\section{Separating threshold shift and mobility loss by sensing at two overdrives}

\subsection{Premises and conventions}

An n-channel transistor is sensed on the fly: its gate is switched between two on-state voltages, $V_{G,1}$ and $V_{G,2}$, and the drain current is read at each. The drain voltage $V_D$ is the same in all readings. Currents and voltages are counted positive in the on-state. The derivation rests on four premises.

\begin{enumerate}
\item In the fresh state the current is
\begin{equation}
I=\frac{\beta V_D V}{1+\theta V},\qquad V=V_G-V_{\mathrm{th}}>0,
\label{eq:current}
\end{equation}
where $V$ is the overdrive, $\beta>0$ the gain factor and $\theta\ge 0$ the attenuation coefficient.
\item Stress changes $V_{\mathrm{th}}$ to $V_{\mathrm{th}}+\Delta V_{\mathrm{th}}$ and $\beta$ to $\beta+\Delta\beta$, while $\theta$ keeps its value. The form of Eq.~\eqref{eq:current} is retained.
\item The two readings of the stressed transistor belong to the same state, with the same $\Delta V_{\mathrm{th}}$ and the same $\Delta\beta$.
\item The changes are small enough for the current to be expanded to first order. This premise is lifted in Section~\ref{sec:finite}.
\end{enumerate}

The gain factor is $\beta=\mu_0 C_{\mathrm{ox}}W/L$, with low-field mobility $\mu_0$, gate capacitance per area $C_{\mathrm{ox}}$, width $W$ and length $L$. With $C_{\mathrm{ox}}$, $W$ and $L$ unchanged by stress,
\begin{equation}
\frac{\Delta\beta}{\beta}=\frac{\Delta\mu_0}{\mu_0},
\end{equation}
so a mobility loss is a negative $\Delta\beta$.

The symbol $\Delta$ means the stressed value minus the fresh value at the same $V_G$ and $V_D$. Without a further mark, $V$, $\beta$, $I$ and the transconductance $g_m=\partial I/\partial V_G$ refer to the fresh state. The abbreviations
\begin{equation}
s=\Delta V_{\mathrm{th}},\qquad b=\frac{\Delta\beta}{\beta}
\end{equation}
are used below.

\subsection{The small-signal estimate at one overdrive}

At fixed threshold, $\partial V/\partial V_G=1$. The quotient rule applied to Eq.~\eqref{eq:current} gives
\begin{equation}
g_m=\beta V_D\,\frac{(1+\theta V)-\theta V}{(1+\theta V)^2}
=\frac{\beta V_D}{(1+\theta V)^2}.
\label{eq:gm}
\end{equation}
At fixed gate voltage, $\partial V/\partial V_{\mathrm{th}}=-1$, hence $\partial I/\partial V_{\mathrm{th}}=-g_m$. The current is proportional to $\beta$ at fixed $\theta$, hence $\partial I/\partial\beta=I/\beta$. To first order,
\begin{equation}
\Delta I=-g_m s+I\,b .
\label{eq:dI}
\end{equation}
Division by $-g_m$ yields
\begin{equation}
u\equiv-\frac{\Delta I}{g_m}=s-\frac{I}{g_m}\,b .
\end{equation}
From Eqs.~\eqref{eq:current} and \eqref{eq:gm},
\begin{equation}
w\equiv\frac{I}{g_m}=V(1+\theta V),
\label{eq:w}
\end{equation}
and therefore
\begin{equation}
\boxed{\,-\frac{\Delta I}{g_m}=\Delta V_{\mathrm{th}}-V(1+\theta V)\,\frac{\Delta\beta}{\beta}\,}
\label{eq:main}
\end{equation}

The quantity $u$ is the threshold shift that would be inferred if the whole current change were assigned to the threshold. When $b<0$, it exceeds $s$ by $w|b|$. Since $dw/dV=1+2\theta V>0$, this excess grows with the overdrive. The dependence on $V$ is what makes a second reading informative.

\subsection{Two overdrives}

Let $V_2>V_1>0$, and let the subscripts 1 and 2 mark the values at these overdrives. Equation~\eqref{eq:main} becomes the linear system
\begin{equation}
\begin{pmatrix}u_1\\u_2\end{pmatrix}
=\begin{pmatrix}1&-w_1\\1&-w_2\end{pmatrix}
\begin{pmatrix}s\\b\end{pmatrix}.
\label{eq:system}
\end{equation}
Its determinant is $-(w_2-w_1)$, where
\begin{equation}
w_2-w_1=V_2-V_1+\theta(V_2^2-V_1^2)
=(V_2-V_1)\left[1+\theta(V_1+V_2)\right]>0 .
\label{eq:det}
\end{equation}
The system thus has one solution. Subtracting its second row from its first eliminates $s$ and gives $u_1-u_2=(w_2-w_1)b$. Multiplying the first row by $w_2$, the second by $w_1$, and subtracting eliminates $b$. The results are
\begin{equation}
\frac{\Delta\beta}{\beta}=\frac{u_1-u_2}{w_2-w_1},\qquad
\Delta V_{\mathrm{th}}=\frac{w_2u_1-w_1u_2}{w_2-w_1}.
\label{eq:solution}
\end{equation}

It is convenient to introduce the fractional current loss $d_i=-\Delta I_i/I_i$. Because $u_i=(I_i/g_{m,i})d_i=w_id_i$, Eq.~\eqref{eq:solution} is equivalent to
\begin{equation}
\frac{\Delta\beta}{\beta}=\frac{w_1d_1-w_2d_2}{w_2-w_1},\qquad
\Delta V_{\mathrm{th}}=\frac{w_1w_2(d_1-d_2)}{w_2-w_1}.
\label{eq:loss}
\end{equation}
Equal fractional losses at both overdrives therefore give $\Delta V_{\mathrm{th}}=0$ and $\Delta\beta/\beta=-d_1$. A pure threshold shift gives $w_1d_1=w_2d_2$. The factors $\beta$ and $V_D$ have cancelled, so neither is needed to evaluate Eq.~\eqref{eq:loss}.

\subsection{Propagation of reading errors}

Suppose that $d_1$ and $d_2$ have independent errors of equal standard deviation $\varepsilon$, while $w_1$ and $w_2$ are known. Both results in Eq.~\eqref{eq:loss} are linear in $d_1$ and $d_2$, so the variances add with the squares of the coefficients:
\begin{equation}
\sigma_s=\frac{\sqrt2\,w_1w_2}{w_2-w_1}\,\varepsilon,\qquad
\sigma_b=\frac{\sqrt{w_1^2+w_2^2}}{w_2-w_1}\,\varepsilon .
\label{eq:noise}
\end{equation}
The first expression equals $\sqrt2\,\varepsilon/(1/w_1-1/w_2)$. It decreases when $V_1$ is lowered or $V_2$ is raised. With $k=w_2/w_1>1$, the second expression is $\varepsilon\sqrt{1+k^2}/(k-1)$, and
\begin{equation}
\frac{d}{dk}\frac{\sqrt{1+k^2}}{k-1}
=-\frac{k+1}{(k-1)^2\sqrt{1+k^2}}<0 .
\end{equation}
Under this error model, lowering $V_1$ at fixed $V_2$, or raising $V_2$ at fixed $V_1$, reduces both uncertainties.

\subsection{Finite changes}
\label{sec:finite}

The first-order premise is now dropped; the other three are kept. Let $V-s>0$ and $1+b>0$, so that the stressed transistor is on and has positive gain. Its current is
\begin{equation}
I'=(1+b)\beta V_D\,\frac{V-s}{1+\theta(V-s)} .
\end{equation}
Putting the two fractions below over a common denominator gives
\begin{equation}
\frac{V-s}{1+\theta(V-s)}-\frac{V}{1+\theta V}
=-\frac{s}{(1+\theta V)[1+\theta(V-s)]} .
\end{equation}
The current change divided by $\beta V_D$ is $(1+b)$ times this difference plus $bV/(1+\theta V)$. Division by $-g_m/(\beta V_D)=-1/(1+\theta V)^2$ leads to
\begin{equation}
u=(1+b)s\,\frac{1+\theta V}{1+\theta(V-s)}-bw .
\end{equation}
The remaining fraction equals $1+\theta s/[1+\theta(V-s)]$. Hence
\begin{equation}
u=s-wb+\rho,\qquad
\rho=sb+\frac{(1+b)\theta s^2}{1+\theta(V-s)} .
\label{eq:rho}
\end{equation}
The remainder $\rho$ is of second order in the changes, which confirms Eq.~\eqref{eq:main} as the first-order law. Inserting Eq.~\eqref{eq:rho} into Eq.~\eqref{eq:solution} shows that the linear estimates deviate from $b$ and $s$ by $(\rho_1-\rho_2)/(w_2-w_1)$ and $(w_2\rho_1-w_1\rho_2)/(w_2-w_1)$, respectively. The product $sb$ cancels from the first deviation but enters the second.

The two stressed currents also allow an inversion without linearisation when $\theta$ is known. Let $x=V_1-s$ be the stressed overdrive at the first gate voltage, $D=V_2-V_1$, and $r=I_2'/I_1'$. The common factor $(1+b)\beta V_D$ cancels in the ratio:
\begin{equation}
r=\frac{(x+D)(1+\theta x)}{x[1+\theta(x+D)]} .
\end{equation}
Here $r>1$, since $V/(1+\theta V)$ increases with $V$. Clearing the denominator and dividing by $r-1$ gives
\begin{equation}
\theta x^2+(1+\theta D)x-\frac{D}{r-1}=0 .
\end{equation}
For $\theta>0$ the product of the roots is negative, so there is one positive root:
\begin{equation}
x=\frac{-(1+\theta D)+\sqrt{(1+\theta D)^2+4\theta D/(r-1)}}{2\theta}.
\label{eq:x}
\end{equation}
Then $s=V_1-x$. The current at the first gate voltage supplies
\begin{equation}
1+b=(1-d_1)\,\frac{V_1(1+\theta x)}{x(1+\theta V_1)} .
\label{eq:bfinite}
\end{equation}

\subsection{The role of fixed attenuation}

A constant resistance $R$ in series with the drain shows what happens when $\theta$ depends on $\beta$. Let the channel have fixed intrinsic attenuation $\theta_0$. The resistor lowers the channel's drain voltage to $V_D-RI$ and leaves $V$ unchanged:
\begin{equation}
I=\frac{\beta V(V_D-RI)}{1+\theta_0V}.
\end{equation}
Collecting the terms in $I$ gives
\begin{equation}
I=\frac{\beta V_DV}{1+\theta V},\qquad \theta=\theta_0+\beta R .
\end{equation}
The fresh characteristic has the form of Eq.~\eqref{eq:current}, but a change of $\beta$ now changes $\theta$. Differentiation at fixed $V$, $\theta_0$ and $R$ yields
\begin{equation}
\beta\frac{\partial I}{\partial\beta}
=\frac{\beta V_DV(1+\theta_0V)}{(1+\theta V)^2}
=g_mV(1+\theta_0V).
\end{equation}
The coefficient of $-b$ in $u$ is therefore $V(1+\theta_0V)$ instead of $I/g_m=V(1+\theta V)$. If Eq.~\eqref{eq:solution} is nevertheless evaluated with $w=I/g_m$, substitution of the two values of $u$ gives the estimates
\begin{align}
b_{\mathrm{est}}&=b\,\frac{1+\theta_0(V_1+V_2)}{1+\theta(V_1+V_2)},\\
s_{\mathrm{est}}&=s-b\,\frac{\beta R\,V_1V_2}{1+\theta(V_1+V_2)} .
\end{align}
For $R>0$ and $b<0$, the mobility loss is underestimated and the threshold shift is overestimated. Premise 2 is thus needed for the separation with $w=I/g_m$.

\subsection{Numerical illustration: a model SiC transistor}

Consider a model SiC transistor that obeys the four premises, sensed at fresh overdrives $V_1=5\,\mathrm{V}$ and $V_2=15\,\mathrm{V}$. Its attenuation coefficient is assumed to be $\theta=0.03\,\mathrm{V^{-1}}$. The illustrative readings after stress are fractional current losses $d_1=3.7\,\%$ and $d_2=2.5\,\%$.

Equation~\eqref{eq:w} gives
\begin{equation}
w_1=5.75\,\mathrm{V},\qquad w_2=21.8\,\mathrm{V}.
\end{equation}
The single-reading estimates $u_i=w_id_i$ are
\begin{equation}
u_1=213\,\mathrm{mV},\qquad u_2=544\,\mathrm{mV}.
\end{equation}
Their difference shows that a threshold shift alone does not account for the readings. Equation~\eqref{eq:solution} separates the two contributions:
\begin{equation}
\Delta V_{\mathrm{th}}=93.8\,\mathrm{mV},\qquad
-\frac{\Delta\beta}{\beta}=2.07\,\% .
\end{equation}
Both single-reading estimates exceed the separated threshold shift because the gain factor has fallen.

How far does a single reading overstate the threshold shift at each overdrive? The curve shows $u$ from Eq.~\eqref{eq:main} against the fresh overdrive $V$, with $\theta=0.03\,\mathrm{V^{-1}}$ and the separated values of $\Delta V_{\mathrm{th}}$ and $\Delta\beta/\beta$ held fixed; it passes through the two readings by construction. Its height above the horizontal line at $\Delta V_{\mathrm{th}}$ is the contribution of the mobility loss, which grows from zero at $V=0$ to 450 mV at $V_2$.

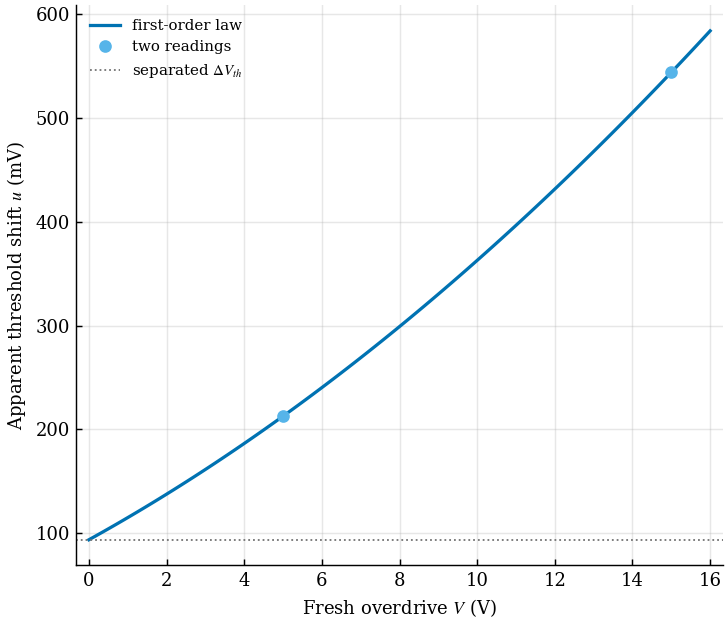

For an assumed standard deviation $\varepsilon=0.1\,\%$ of each fractional loss, measured in percentage points, Eq.~\eqref{eq:noise} gives $\sigma_s=11.1\,\mathrm{mV}$ and $\sigma_b=0.141$ percentage points.

The finite-change inversion, Eqs.~\eqref{eq:x} and \eqref{eq:bfinite}, gives $\Delta V_{\mathrm{th}}=95.5\,\mathrm{mV}$ and $-\Delta\beta/\beta=2.07\,\%$ from the same readings. For both quantities, the difference between the linear and finite-change results is smaller than the corresponding standard deviation. In this model, the two readings therefore resolve a positive threshold shift of 95.5 mV and a low-field mobility loss of 2.07\,\%.